\paragraph{At the definitions: one energy formula, two recursions.}
The Murrell--Shaw--Musher--Amos (MSMA) expansion and the symmetrised Rayleigh--Schr\"odinger (SRS) expansion share their energy formula and differ in the energies that enter the wavefunction recursion. Let $H=H_0+V$, where $H_0$ is the sum of the monomer Hamiltonians and has a normalised, nondegenerate ground state $\Phi_0$ of energy $E_0$. Let $\mathcal A$ be the orthogonal projector onto the required permutation symmetry, with $[\mathcal A,H]=0$ and $\mathcal A\Phi_0\neq0$. The operators and $\Phi_0$ are real. Write $\langle O\rangle=\langle\Phi_0|O|\Phi_0\rangle$ and
\begin{equation}
Q=1-|\Phi_0\rangle\langle\Phi_0|,\qquad R_0=\frac{Q}{H_0-E_0},\qquad N=\frac1{\langle\mathcal A\rangle}.
\end{equation}
In this sign convention the reduced resolvent $R_0$ is non-negative.

An eigenfunction $\Psi$ of $H$ with energy $E_0+E$ and $\langle\Phi_0|\Psi\rangle=1$ obeys $(H_0-E_0)\Psi=(E-V)\Psi$, and so does $\mathcal A\Psi$. Applying $R_0$ to the first equation and projecting the second on $\Phi_0$ gives
\begin{equation}
\Psi=\Phi_0+R_0(E-V)\Psi,\qquad E\,\langle\Phi_0|\mathcal A\Psi\rangle=\langle\Phi_0|V\mathcal A\Psi\rangle .
\end{equation}
Call the energy in the left equation $\varepsilon$, replace $V$ by $\lambda V$ at fixed $\mathcal A$, and collect powers of $\lambda$, starting from $\Psi^{(0)}=\Phi_0$:
\begin{equation}\label{eq:rec}
\Psi^{(n)}=-R_0V\Psi^{(n-1)}+\sum_{k=1}^{n-1}\varepsilon^{(k)}R_0\Psi^{(n-k)},
\end{equation}
\begin{equation}\label{eq:en}
E^{(n)}=N\Big[\langle\Phi_0|V\mathcal A\Psi^{(n-1)}\rangle-\sum_{k=1}^{n-1}E^{(k)}\langle\Phi_0|\mathcal A\Psi^{(n-k)}\rangle\Big].
\end{equation}
SRS takes $\varepsilon^{(k)}=E^{(k)}_{\rm pol}=\langle\Phi_0|V\Psi^{(k-1)}\rangle$, which makes the $\Psi^{(n)}$ the polarisation functions $\Phi^{(n)}_{\rm pol}$. MSMA takes the symmetrised energies, $\varepsilon^{(k)}=E^{(k)}$.

\paragraph{At the agreement through second order.}
The term $k=n$ is absent from \eqref{eq:rec} because $R_0\Phi_0=0$. The first-order function therefore contains no energy and equals $\Phi^{(1)}_{\rm pol}=-R_0V\Phi_0$ in both schemes. Both then give
\begin{equation}\label{eq:e12}
E^{(1)}=N\langle V\mathcal A\rangle,\qquad E^{(2)}=N\langle\Phi_0|(V-E^{(1)})\mathcal A\,\Phi^{(1)}_{\rm pol}\rangle .
\end{equation}
The schemes part at the second-order function. With $E^{(1)}_{\rm exch}=E^{(1)}-E^{(1)}_{\rm pol}$,
\begin{equation}
\Psi^{(2)}_{\rm MSMA}-\Phi^{(2)}_{\rm pol}=E^{(1)}_{\rm exch}R_0\Phi^{(1)}_{\rm pol}.
\end{equation}
For $n=3$ this function enters \eqref{eq:en} twice, under $V\mathcal A$ and under $-E^{(1)}\mathcal A$. The term $k=2$ is common to both schemes, so
\begin{equation}\label{eq:delta}
\Delta\equiv E^{(3)}_{\rm MSMA}-E^{(3)}_{\rm SRS}
=N E^{(1)}_{\rm exch}\langle\Phi_0|(V-E^{(1)})\mathcal A R_0\Phi^{(1)}_{\rm pol}\rangle .
\end{equation}

\paragraph{At the closure: the sign of the difference.}
The matrix element in \eqref{eq:delta} is that of $E^{(2)}$ with one more resolvent. The Uns\"old closure is the premise that $R_0$ may be replaced in both by $Q/U$, with a single excitation energy $U>0$. Then $\Phi^{(1)}_{\rm pol}=-(V-E^{(1)}_{\rm pol})\Phi_0/U$. Since $\langle(V-E^{(1)})\mathcal A\rangle=0$, a multiple of $\Phi_0$ can be added to this function without changing \eqref{eq:e12}, and $E^{(1)}_{\rm pol}$ can be traded for $E^{(1)}$. Using $\mathcal A^2=\mathcal A$,
\begin{equation}\label{eq:clos}
E^{(2)}=-\frac{\sigma^2}{U},\qquad
\Delta=\frac{E^{(1)}_{\rm exch}E^{(2)}}{U}=-\frac{E^{(1)}_{\rm exch}\,\sigma^2}{U^2},
\end{equation}
where
\begin{equation}
\sigma^2=N\big\|\mathcal A(V-E^{(1)})\Phi_0\big\|^2=N\big\|(H-E_0-E^{(1)})\mathcal A\Phi_0\big\|^2 .
\end{equation}
The last form follows from $[\mathcal A,H]=0$ and identifies $\sigma^2$ as the energy variance of the symmetrised function $\mathcal A\Phi_0$. For $\sigma>0$, closure thus puts the third-order MSMA energy below the SRS one when first-order exchange is repulsive, and above it when exchange is attractive.

\paragraph{At the dimensions.}
Multiplying $H_0$ and $V$ by a common factor divides $R_0$ by it and leaves $N$ and $\Phi^{(1)}_{\rm pol}$ unchanged, so \eqref{eq:delta} scales as an energy. After closure three energies remain, which form two dimensionless groups:
\begin{equation}
x=\frac{E^{(1)}_{\rm exch}}{U},\qquad y=\frac{\sigma}{U},\qquad
\frac{\Delta}{U}=-xy^2,\qquad \frac{\Delta}{E^{(2)}}=x,\qquad \frac{\Delta}{E^{(1)}_{\rm exch}}=-y^2 .
\end{equation}
In magnitude, $\Delta$ overtakes the second-order energy at $|x|=1$ and the first-order exchange energy at $y=1$. Those two energies are equal in magnitude at $|x|=y^2$.

\paragraph{At small and large $x$.}
Each step of the MSMA recursion applies $E^{(1)}_{\rm exch}R_0$ to the preceding function, among other operations. Hence $\Psi^{(n+1)}$ contains the piece $(E^{(1)}_{\rm exch}R_0)^n\Phi^{(1)}_{\rm pol}$, which under closure contributes $x^nE^{(2)}$ to $E^{(n+2)}$. These contributions form a geometric subseries that converges for $|x|<1$:
\begin{equation}\label{eq:chain}
T=E^{(2)}\sum_{n=0}^{\infty}x^n=-\frac{\sigma^2}{U-E^{(1)}_{\rm exch}} .
\end{equation}
Thus $\Delta$ is the first effect of shifting the energy denominator by the exchange energy. Expanding the closed form, continued beyond its circle of convergence for the second case, gives
\begin{equation}
T=E^{(2)}+\Delta\,[1+x+O(x^2)]\quad(|x|\ll1),\qquad
T=\frac{\sigma^2}{E^{(1)}_{\rm exch}}\Big[1+\frac1x+O(x^{-2})\Big]\quad(|x|\gg1).
\end{equation}
For large $U$ the difference $\Delta$ falls as $U^{-2}$, one power faster than $E^{(2)}$. For small $U$ the leading term of $T$ is independent of $U$. Repulsive exchange separates these regimes by a pole at $x=1$, while attractive exchange joins them smoothly, with $T=E^{(2)}/2$ at $x=-1$.

\paragraph{At the setting: H$_2$ as a dimer of hydrogen atoms.}
Take two fixed protons $a$ and $b$ a distance $\rho a_0$ apart and the nonrelativistic Coulomb Hamiltonian. From here on lengths are in bohr ($a_0$) and energies in hartree ($E_{\rm h}$). With $1s$ orbitals $a$ and $b$, and $P$ the exchange of the electron coordinates,
\begin{equation}
\Phi_0=a(1)b(2),\qquad V=\frac1\rho-\frac1{r_{b1}}-\frac1{r_{a2}}+\frac1{r_{12}},\qquad \mathcal A=\frac{1\pm P}{2}.
\end{equation}
The upper sign belongs to the singlet and the lower to the triplet. The Heitler--London integrals $S=\langle a|b\rangle$, $J=\langle V\rangle$ and $K=\langle VP\rangle$ are
\begin{equation}
S=e^{-\rho}\Big(1+\rho+\frac{\rho^2}{3}\Big),\qquad
J=e^{-2\rho}\Big(\frac1\rho+\frac58-\frac{3\rho}{4}-\frac{\rho^2}{6}\Big),
\end{equation}
\begin{equation}
K=\frac{S^2}{\rho}-2Se^{-\rho}(1+\rho)+X .
\end{equation}
Here $X=\langle r_{12}^{-1}P\rangle$ is Sugiura's integral,
\begin{equation}
X=\frac{e^{-2\rho}}{5}\Big(\frac{25}{8}-\frac{23\rho}{4}-3\rho^2-\frac{\rho^3}{3}\Big)
+\frac{6}{5\rho}\Big[S^2\Lambda+\bar S^2\,{\rm Ei}(-4\rho)-2S\bar S\,{\rm Ei}(-2\rho)\Big],
\end{equation}
with $\bar S(\rho)=S(-\rho)$, the exponential integral ${\rm Ei}$, and $\Lambda=\gamma+\ln\rho$, where $\gamma$ is Euler's constant. Since $N=2/(1\pm S^2)$ and $E^{(1)}=(J\pm K)/(1\pm S^2)$,
\begin{equation}\label{eq:ex}
E^{(1)}_{{\rm exch},\pm}=\pm\frac{K-S^2J}{1\pm S^2}.
\end{equation}
The nuclear repulsion cancels in the numerator. The closure estimate now depends on two parameters, $\rho$ and $U$.

\paragraph{At the variance for large distance.}
Every integral containing $P$ carries the factor $a(1)b(1)a(2)b(2)$. Because $ab\propto e^{-(r_a+r_b)}$ and $r_a+r_b\ge\rho$, such integrals decay exponentially, as does $J$. The inverse powers of $\rho$ in $\sigma^2$ are therefore those of $\langle V^2\rangle$. For neutral atoms the multipole expansion of $V$ consists of the terms with $l,l'\ge1$ and $n=l+l'$,
\begin{equation}
V_{ll'}=\frac{(-1)^{l'}n!\;r_{a1}^{\,l}r_{b2}^{\,l'}}{\rho^{\,n+1}}
\sum_m\frac{C_{lm}(1)\,C_{l',-m}(2)}{\sqrt{(l+m)!\,(l-m)!\,(l'+m)!\,(l'-m)!}},
\end{equation}
where $C_{lm}=\sqrt{4\pi/(2l+1)}\,Y_{lm}$ and both polar axes point from $a$ to $b$. Cross terms vanish in the spherical average. The squared angular coefficients, including $(n!)^2$, sum to $\binom{2n}{2l}$ by Vandermonde's identity. The mean of $|C_{lm}|^2$ is $1/(2l+1)$, and the $1s$ mean of $r^{2l}$ is $(2l+2)!/2^{2l+1}$. Together these give
\begin{equation}
\langle V_{ll'}^2\rangle=\frac{(2n)!\,(l+1)(l'+1)}{4^n\rho^{2n+2}},
\end{equation}
and summing over $l$ at fixed $n$,
\begin{equation}\label{eq:var}
\sigma^2\sim\sum_{n\ge2}\frac{(2n)!\,(n-1)(n+1)(n+6)}{6\cdot4^n\,\rho^{2n+2}}
=\frac{6}{\rho^6}\Big(1+\frac{45}{2\rho^2}+\frac{656.25}{\rho^4}+\dots\Big).
\end{equation}
The first correction equals the dipole--dipole term at $\rho=4.74$. The ratio of successive terms approaches $n^2/\rho^2$ for large $n$, so the series diverges at every distance and has to be truncated.

\paragraph{At the choice of $U$.}
Keep $V_{11}$ and drop the terms containing $P$ in the factor that multiplies $E^{(1)}_{\rm exch}$ in \eqref{eq:delta}. Without closure this leaves $\Delta=-E^{(1)}_{\rm exch}\langle V_{11}R_0^2V_{11}\rangle$. The closure energy that reproduces it satisfies $U^{-2}=\overline{\omega^{-2}}$, where the bar averages the excitation energies $\omega$ of $H_0$ with the weights they have in $V_{11}\Phi_0$.

The operator $V_{11}$ lifts each atom into a $p$ state, which costs at least $3/8$, so $\omega\ge3/4$. For one atom with Hamiltonian $h$, the $1s$ mean of $z^2$ is $1$, and that of $z(h+\tfrac12)z$ is $1/2$ by the Thomas--Reiche--Kuhn sum rule. Each atom therefore adds $1/2$ to the mean excitation energy, and $\overline\omega=1$. Jensen's inequality gives $\overline{\omega^{-2}}\ge1$, so in this limit
\begin{equation}\label{eq:bracket}
\tfrac34\le U\le1 .
\end{equation}
For the numbers below, $U=1\,E_{\rm h}$ is assumed at all distances and for both spin states. Results that contain $U$ belong to this model.

\paragraph{At short distance.}
Expansion of the integrals gives $S^2=1-\rho^2/3+O(\rho^4)$ and $X=5/8-\rho^2/4+O(\rho^4)$. In the numerator of \eqref{eq:ex} the constant and linear terms cancel:
\begin{equation}
K-S^2J=-\frac58\rho^2+\frac23\rho^3+O(\rho^4).
\end{equation}
The singlet denominator tends to $2$, whereas the triplet denominator vanishes as $\rho^2/3$. Hence
\begin{equation}
E^{(1)}_{{\rm exch},+}=-\frac{5}{16}\rho^2+\frac13\rho^3+O(\rho^4),\qquad
E^{(1)}_{{\rm exch},-}=\frac{15}{8}-2\rho+O(\rho^2).
\end{equation}
For the triplet $x$ tends to $15/(8U)>1$, so $|\Delta|$ exceeds $|E^{(2)}|$ and the subseries \eqref{eq:chain} diverges. Solving \eqref{eq:ex} for $x=1$ places the crossover at $\rho=0.575$; with $U=3/4$ it moves to $\rho=0.824$. For the singlet $x$ starts from zero and passes through a minimum of $-0.103$ at $\rho=1.38$, inside the circle of convergence.

As $\rho\to0$ the singlet variance becomes that of $-1/r_1-1/r_2+1/r_{12}$ in a product of two $1s$ orbitals on one centre. The means of $1/r_1$, $1/r_1^2$, $1/r_{12}$, $1/r_{12}^2$ and $1/(r_1r_{12})$ are $1$, $2$, $5/8$, $2/3$ and $3/4$. Adding variances and covariances,
\begin{equation}
\sigma^2\to2+\Big[\frac23-\Big(\frac58\Big)^2\Big]-4\Big(\frac34-\frac58\Big)=1.78,\qquad
\Delta_+\simeq0.555\,\frac{\rho^2}{U^2}.
\end{equation}
Here $y>1$: the singlet difference vanishes quadratically, yet it is larger in magnitude than the exchange energy that causes it.

\paragraph{At long distance.}
Insert ${\rm Ei}(-t)=-e^{-t}[1/t+O(t^{-2})]$ into $X$ and collect powers of $\rho$:
\begin{equation}
K=e^{-2\rho}\Big[\Big(\frac{2\Lambda}{15}-\frac{28}{45}\Big)\rho^3+\Big(\frac{4\Lambda}{5}-\frac52\Big)\rho^2+O(\rho\Lambda)\Big].
\end{equation}
The product $S^2J$ and the denominator in \eqref{eq:ex} contribute terms carrying $e^{-4\rho}$, so $E^{(1)}_{{\rm exch},\pm}\simeq\pm K$. Equations \eqref{eq:clos} and \eqref{eq:var} then give
\begin{equation}
\Delta_\pm=\pm\frac{e^{-2\rho}}{U^2\rho^3}\Big[\frac{56}{15}-\frac{4\Lambda}{5}+\frac1\rho\Big(15-\frac{24\Lambda}{5}\Big)+O\Big(\frac{\Lambda}{\rho^2}\Big)\Big].
\end{equation}
The difference decays exponentially and adds nothing to any coefficient of an inverse power of $\rho$. Its leading correction comes from the exchange integral; the quadrupole terms enter one power of $1/\rho$ later.

The logarithm produces one more crossover. The leading term vanishes at $\Lambda=14/3$, that is at $\rho=59.7$, and the full numerator $K-S^2J$ changes from negative to positive at $\rho=49.8$. Since $E^{(1)}_{\rm exch}$ is a factor of \eqref{eq:delta}, the two third-order energies coincide at the latter distance for both spin states, with or without closure.

\paragraph{At the numbers.}
As a further premise of the model, replace $\sigma^2$ by the three terms displayed in \eqref{eq:var}. With \eqref{eq:ex} and \eqref{eq:clos} the triplet values, in hartree, are:
\begin{center}
\begin{tabular}{cccc}
$\rho$ & $E^{(1)}_{\rm exch}$ & $E^{(2)}$ & $\Delta$\\
\hline
$8$ & $1.56 \times 10^{-5}$ & $-3.46 \times 10^{-5}$ & $-5.40 \times 10^{-10}$\\
$10$ & $4.67 \times 10^{-7}$ & $-7.74 \times 10^{-6}$ & $-3.62 \times 10^{-12}$\\
$12$ & $1.27 \times 10^{-8}$ & $-2.39 \times 10^{-6}$ & $-3.03 \times 10^{-14}$\\
$14$ & $3.22 \times 10^{-10}$ & $-9.02 \times 10^{-7}$ & $-2.90 \times 10^{-16}$
\end{tabular}
\end{center}
The first row corresponds to a separation of $4.23$~\AA\ and to $\Delta=-1.47 \times 10^{-8}$~eV. The crossover $x=y^2$ lies at $\rho=6.96$, and all four rows are beyond it, with $|\Delta|<E^{(1)}_{\rm exch}<|E^{(2)}|$.

The distance $\rho$ varies continuously in the plot, which shows the magnitudes of the three triplet energies on a logarithmic scale for $U=1\,E_{\rm h}$ and the three-term variance. The exchange energy decays exponentially and drops below $|E^{(2)}|$, which falls only as inverse powers of $\rho$, at $\rho=6.96$. The difference $|\Delta|$ is the product of these two magnitudes divided by $U$, so it lies far below both and falls fastest.

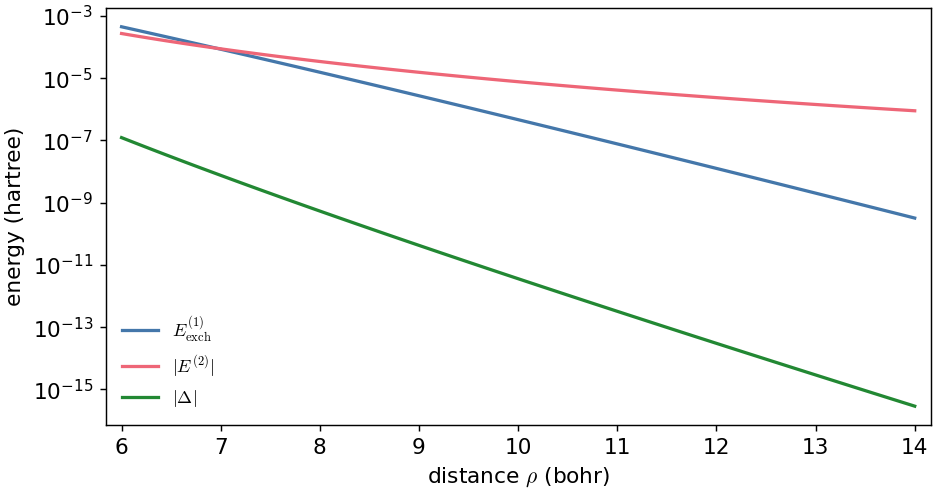

The truncated variance is the same for both spin states, so
\begin{equation}
\frac{\Delta_+}{\Delta_-}=-\frac{1-S^2}{1+S^2}=-1+2S^2+O(S^4),
\end{equation}
which is $-0.99979$ in the first row. Moving $U$ from the upper to the lower end of \eqref{eq:bracket} multiplies each $E^{(2)}$ by $4/3$ and each $\Delta$ by $16/9$, and leaves all signs unchanged.